# A constant variance that is constantly replaced

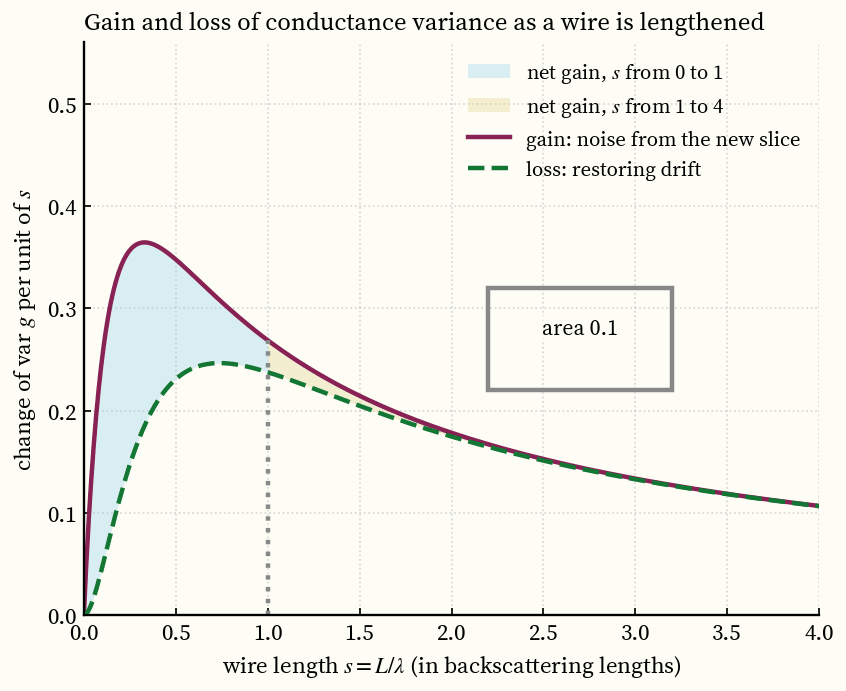

The curves come from a large-$N$ random-scattering model of a phase-coherent wire with time-reversal symmetry. Here $N$ is the number of channels, $g$ the conductance in units of $2e^2/h$, and $s\ll N$, so localization is far off.

## Where the variance appears

1. **Size the blue area against the grey box.** The area between the curves is accumulated variance, so the first backscattering length already brings $\mathrm{var}\,g$ close to its long-wire limit, $2/15$.

2. **Follow the gap to the right edge.** It closes, so the variance levels off.

## What keeps it there

3. **Now read the height at which the curves merge.** It is well above zero. Many expect a saturated variance to mean that new slices have stopped adding noise. They still add it, and the drift removes it equally fast: samples that conduct better than average lose more conductance in the next slice.

4. **Ask what survives of the blue area.** The loss rate is $4\,\mathrm{var}\,g/(1+s)$, so variance present at $s=1$ shrinks by $s=4$ to a fraction $(2/5)^4\approx0.026$. Nearly all the variance at the right edge therefore comes from noise added after the dotted line, although the net gain there is only the thin yellow sliver.